# Limits of the Lindhard damage-energy partition

An atom moving in a solid of identical atoms loses energy to electrons and to atomic recoils. The damage energy $V(E)$ is the mean energy left in atomic motion when the whole cascade has stopped, and $E-V$ is the electronic loss. The problems below find $V$ at low energy, bound it at high energy, join the two ends and apply the result to GaAs.

**Premises**

- The target is random, so there is no channelling.
- Recoils pay no binding energy, and excited electrons set no atoms in motion.
- Electronic and atomic losses are separate. Electronic loss is continuous along the path.
- $e^2$ stands for $q_e^2/(4\pi\epsilon_0)$, $a_0$ is the Bohr radius and $u_0=\alpha c$ the Bohr speed.
- Stopping cross-sections are energy losses per path length and per atom density.

## Problem 1: the integral equation

**Task.** Find the equation for $V(E)$ and write it in reduced units.

**Solution.** Let $N$ be the atom density, $S_e$ the electronic stopping cross-section and $d\sigma$ the cross-section for transferring energy $T$. On a short path $\delta R$ the atom either collides or loses energy to electrons alone:

$$V(E)=N\delta R\int d\sigma\,[V(E-T)+V(T)]+\Big(1-N\delta R\int d\sigma\Big)V(E-NS_e\delta R).$$

The terms of first order in $\delta R$ give

$$S_e V'(E)=\int d\sigma\,[V(E-T)+V(T)-V(E)].$$

A small lower cut-off on $T$ keeps $\int d\sigma$ finite in this step. The bracket vanishes linearly as $T\to0$, so the cut-off can be removed afterwards for the cross-sections used here.

For equal atoms of atomic number $Z$, set

$$a=\frac{b\,a_0}{\sqrt2\,Z^{1/3}},\quad b=\Big(\frac{9\pi^2}{128}\Big)^{1/3},\quad E_L=\frac{2Z^2e^2}{a},\quad \varepsilon=\frac{E}{E_L},\quad v=\frac{V}{E_L}.$$

Here $b$ = 0.8853. With $t=\varepsilon T/E_L$, the transfer in reduced units is $t/\varepsilon$. Its maximum is $\varepsilon$, since equal masses allow full transfer. The scattering function $f$ is defined by

$$d\sigma=\pi a^2\,\frac{f(t^{1/2})}{2t^{3/2}}\,dt .$$

Division by $\pi a^2E_L$ gives, with $s_e=S_e/(\pi a^2E_L)$,

$$s_e(\varepsilon)\,v'(\varepsilon)=\int_0^{\varepsilon^2}\!dt\,\frac{f(t^{1/2})}{2t^{3/2}}\Big[v\Big(\varepsilon-\frac t\varepsilon\Big)+v\Big(\frac t\varepsilon\Big)-v(\varepsilon)\Big].\tag{1}$$

## Problem 2: the electronic constant

**Task.** Show that Lindhard–Scharff stopping gives $s_e=k\varepsilon^{1/2}$, and find $k$.

**Solution.** For equal atoms at speed $u<Z^{2/3}u_0$, the Lindhard–Scharff formula with prefactor $Z^{1/6}$ reads

$$S_e=\frac{8\pi e^2a_0Z^{7/6}}{2^{3/2}}\,\frac{u}{u_0}.$$

With atomic mass $M$ and $e^2=m_eu_0^2a_0$, the speed is

$$\frac u{u_0}=2Z\Big(\frac{a_0}{a}\Big)^{1/2}\Big(\frac{m_e}{M}\Big)^{1/2}\varepsilon^{1/2}.$$

Since $\pi a^2E_L=2\pi Z^2e^2a$,

$$k=2\sqrt2\,Z^{1/6}\Big(\frac{a_0}{a}\Big)^{3/2}\Big(\frac{m_e}{M}\Big)^{1/2}
=\frac{2^{9/4}}{b^{3/2}}\Big(\frac{m_e}{m_u}\Big)^{1/2}Z^{2/3}A^{-1/2},$$

where $m_u$ is the atomic mass unit and $A=M/m_u$. The numerical factor in front of $Z^{2/3}A^{-1/2}$ is 0.1337.

## Problem 3: the exponent at low energy

**Task.** Take the power cross-section with $m=1/3$, that is $f(t^{1/2})=\lambda t^{1/2-m}=\lambda t^{1/6}$. Find how the electronic loss $w=\varepsilon-v$ depends on $\varepsilon$ to first order in $k$.

**Solution.** The linear part of $v$ cancels in the bracket of (1), because the two outgoing energies add up to $\varepsilon$. What remains is

$$k\varepsilon^{1/2}(1-w')=\frac\lambda2\int_0^{\varepsilon^2}\frac{dt}{t^{4/3}}\Big[w(\varepsilon)-w\Big(\varepsilon-\frac t\varepsilon\Big)-w\Big(\frac t\varepsilon\Big)\Big].\tag{2}$$

Put $w=\varepsilon^p$ and $t=\varepsilon^2x$. The right side becomes

$$\frac\lambda2\,\varepsilon^{p-2/3}I_p,\qquad I_p=\int_0^1x^{-4/3}\,[1-(1-x)^p-x^p]\,dx.\tag{3}$$

To first order in $k$ the term $w'$ on the left drops out. The powers then match if $p-2/3=1/2$, so

$$w=C\,k\,\varepsilon^{7/6},\qquad C=\frac{2}{\lambda I_{7/6}}.$$

A multiple of $\varepsilon$ could be added to $w$ without changing the right side of (2). The condition $v/\varepsilon\to1$ as $\varepsilon\to0$ sets this multiple to zero.

The loss grows faster than $\varepsilon$. Its fraction $w/\varepsilon=Ck\varepsilon^{1/6}$ falls slowly as the energy falls: a factor of 64 in energy changes it by a factor of 2.

## Problem 4: the coefficient and the next term

**Task.** Evaluate $C$ and find the term of order $k^2$.

**Solution.** Integrate the first two terms of (3) by parts. The boundary term is $-3$, and the rest is a beta function $B$:

$$I_p=3p\,B\big(\tfrac23,p\big)-3-\frac{3}{3p-1}.$$

This gives $I_{7/6}$ = 0.4742. With an assumed $\lambda$ = 1.3, the coefficient is $C$ = 3.24.

For the next order write $w=Ck\varepsilon^{7/6}-Dk^2\varepsilon^{p}$. The terms of order $k^2$ in (2) are

$$-\frac76\,C\,\varepsilon^{2/3}=-\frac\lambda2\,D\,\varepsilon^{p-2/3}I_p .$$

Hence $p=4/3$ and

$$D=\frac{7C}{3\lambda I_{4/3}},\qquad I_{4/3}=\frac{8\pi}{3\sqrt3}-4,$$

so that $D$ = 6.96. The damage energy at low energy is

$$v=\varepsilon-Ck\,\varepsilon^{7/6}+Dk^2\varepsilon^{4/3}+\dots\tag{4}$$

The ratio of the second correction to the first is $(D/C)\,k\varepsilon^{1/6}$. The expansion therefore runs in powers of $k\varepsilon^{1/6}$, within the power cross-section.

## Problem 5: a ceiling at high energy

**Task.** Show that $v$ saturates, and bound its limit $v_\infty$.

**Solution.** The power law must now give way to Rutherford scattering, for which $f(x)=1/(2x)$. An assumed function that has both limits is

$$f(x)=\lambda x^{1/3}\big[1+(2\lambda x^{4/3})^{2/3}\big]^{-3/2}.\tag{5}$$

Take as further premises that $s_e=k\varepsilon^{1/2}$ holds at all $\varepsilon$ and that $v$ does not decrease with $\varepsilon$. Then $v(\varepsilon-t/\varepsilon)\le v(\varepsilon)$, and energy conservation gives $v(t/\varepsilon)\le t/\varepsilon$. Equation (1) turns into

$$k\varepsilon^{1/2}v'\le s_n(\varepsilon),\qquad s_n(\varepsilon)=\frac1\varepsilon\int_0^\varepsilon f(x)\,dx,\tag{6}$$

where $s_n$ is the reduced nuclear stopping. Integrate over all $\varepsilon$ and exchange the order of integration, using $\int_x^\infty\varepsilon^{-3/2}d\varepsilon=2x^{-1/2}$:

$$v_\infty\le\frac Jk,\qquad J=2\int_0^\infty\frac{f(x)}{x^{1/2}}\,dx=\frac94\,\lambda\,(2\lambda)^{-5/8}B\big(\tfrac{15}{16},\tfrac9{16}\big).$$

The integral is finite, with $J$ = 2.99. A non-decreasing function with a ceiling has a limit, so $v$ saturates.

## Problem 6: what the ceiling says about small $k$

**Task.** Decide whether $v_\infty$ can be proportional to $1/k$ as $k\to0$.

**Solution.** Below some energy $\varepsilon_*\ge1$ use $v\le\varepsilon$, and above it use (6):

$$v_\infty\le\varepsilon_*+\frac1k\int_{\varepsilon_*}^\infty\frac{s_n}{\varepsilon^{1/2}}\,d\varepsilon .$$

Equation (5) obeys both $f\le\lambda x^{1/3}$ and $f\le1/(2x)$. Applying the first for $x<1$ and the second for $x>1$ gives $\varepsilon s_n\le\frac34\lambda+\frac12\ln\varepsilon$ for $\varepsilon\ge1$. The tail integral is then at most

$$\varepsilon_*^{-1/2}\Big(\frac{3\lambda}2+2+\ln\varepsilon_*\Big).$$

The choice $\varepsilon_*=k^{-2/3}$, for $k<1$, yields

$$v_\infty\le k^{-2/3}\Big[3+\frac{3\lambda}2+\frac23\ln\frac1k\Big].\tag{7}$$

So $k\,v_\infty\to0$ as $k\to0$. The order $1/k$ is a ceiling for the saturation value, not its scaling law at small $k$. A plateau of $1/k$ can serve as a model value at finite $k$, provided it respects (7). The value $1/k$ equals the right side of (7) at $k$ = 0.00119, and for smaller $k$ it breaks the bound.

## Problem 7: one formula for both ends

**Task.** Build a function of the form $v=\varepsilon/(1+kg)$ that has the low-energy loss of Problem 3 and a plateau of $1/k$.

**Solution.** Choose

$$v(\varepsilon)=\frac{\varepsilon}{1+k\,g(\varepsilon)},\qquad g(\varepsilon)=C\varepsilon^{1/6}+\varepsilon.\tag{8}$$

The unit coefficient of the linear term is assumed, and it fixes the plateau.

- **Low energy.** To first order in $k$, $\varepsilon-v=k\varepsilon g=k(C\varepsilon^{7/6}+\varepsilon^2)$. The first term dominates as $\varepsilon\to0$, in agreement with Problem 3.
- **High energy.** As $\varepsilon\to\infty$, $g/\varepsilon\to1$ and $v\to1/k$. This lies below the ceiling $J/k$, since $J>1$.
- **Second order.** The $k^2\varepsilon^{4/3}$ term of (8) has the coefficient $C^2$ = 10.5, whereas (4) has $D$ = 6.96. The formula has the right power here but a larger coefficient.

## Problem 8: GaAs as a mean-$Z$ target

**Task.** Replace Ga and As by one mean atom, take the moving atom to be of the same kind, and find its damage energy from 1 keV to 10000 keV.

**Solution.** The atomic numbers 31 and 33 have the mean $Z$ = 32. The masses 69.723 and 74.922 amu have the mean $A$ = 72.32. Problems 1 and 2 then give

- the energy unit $E_L$ = 283 keV,
- the electronic constant $k$ = 0.159.

This $k$ is larger than the limiting value found in Problem 6, so a plateau of $1/k$ is compatible with (7).

**Low-energy end.** At 1 keV, $\varepsilon$ = 0.00354. The electronic fraction of the energy comes out as follows:

| Formula | $(\varepsilon-v)/\varepsilon$ |
|---|---|
| first order, $Ck\varepsilon^{1/6}$ | 0.201 |
| two terms, equation (4) | 0.174 |
| joined formula, equation (8) | 0.168 |

The power cross-section can be checked against (5). The ratio of (5) to $\lambda x^{1/3}$ falls as $x$ grows, and no collision has $x>\varepsilon$. The lowest ratio is therefore 0.982 at 1 keV and 0.870 at 10 keV.

**Whole range.** Equation (8) gives

| $E$ (keV) | $\varepsilon$ | Electronic fraction | Damage energy (keV) |
|---|---|---|---|
| 1 | 0.00354 | 0.168 | 0.832 |
| 10 | 0.0354 | 0.231 | 7.69 |
| 100 | 0.354 | 0.328 | 67.2 |
| 1000 | 3.54 | 0.545 | 455 |
| 10000 | 35.4 | 0.867 | 1326 |

**High-energy end.** The plateau of the model is $E_L/k$ = 1.78 MeV. The ceiling from Problem 5 is $JE_L/k$ = 5.33 MeV.

The speed condition of Problem 2 sets an upper energy

$$E_{\max}=\tfrac12M\,(Z^{2/3}u_0)^2,$$

which is 182 MeV for the mean atom. There (8) has reached a fraction 0.976 of its plateau.

The damage energy starts slightly below the line $V=E$, bends away from it as the energy rises, and levels off towards the plateau, which lies below the ceiling. The plot shows (8) for the mean atom of GaAs, with $k$ = 0.159 and the assumed $\lambda$ = 1.3 held fixed.

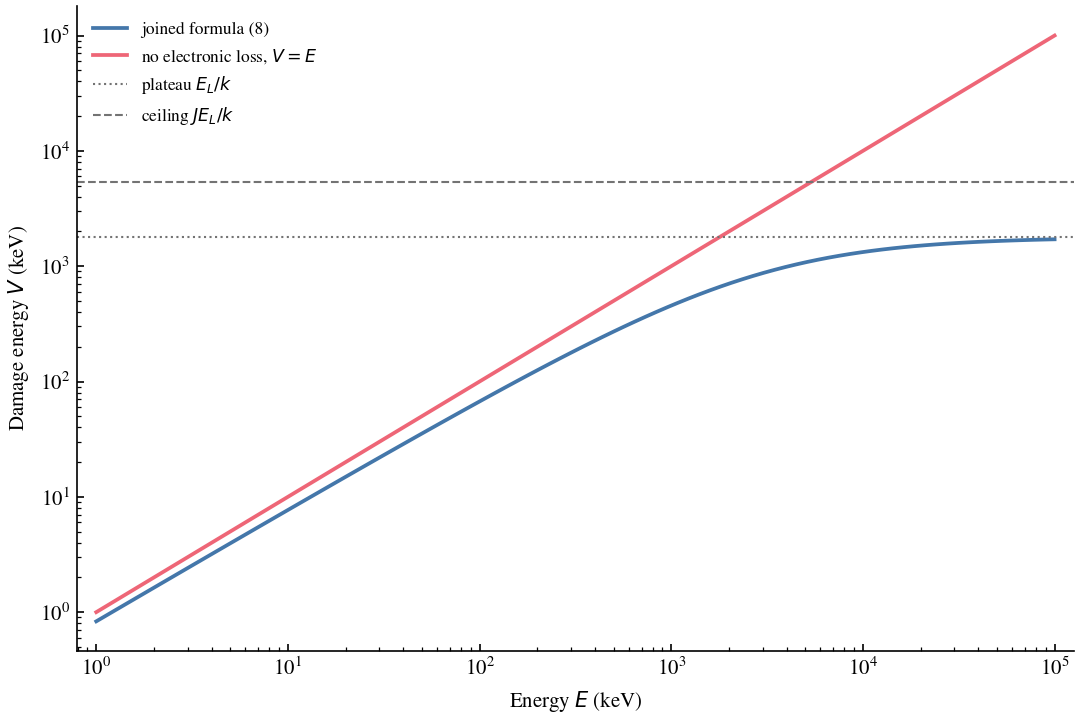

These damage energies belong to the mean-atom model with the assumed $\lambda$ and plateau. Within it, raising the energy from 1000 keV to 10000 keV multiplies the damage energy by 2.91, while the electronic loss is multiplied by 15.9.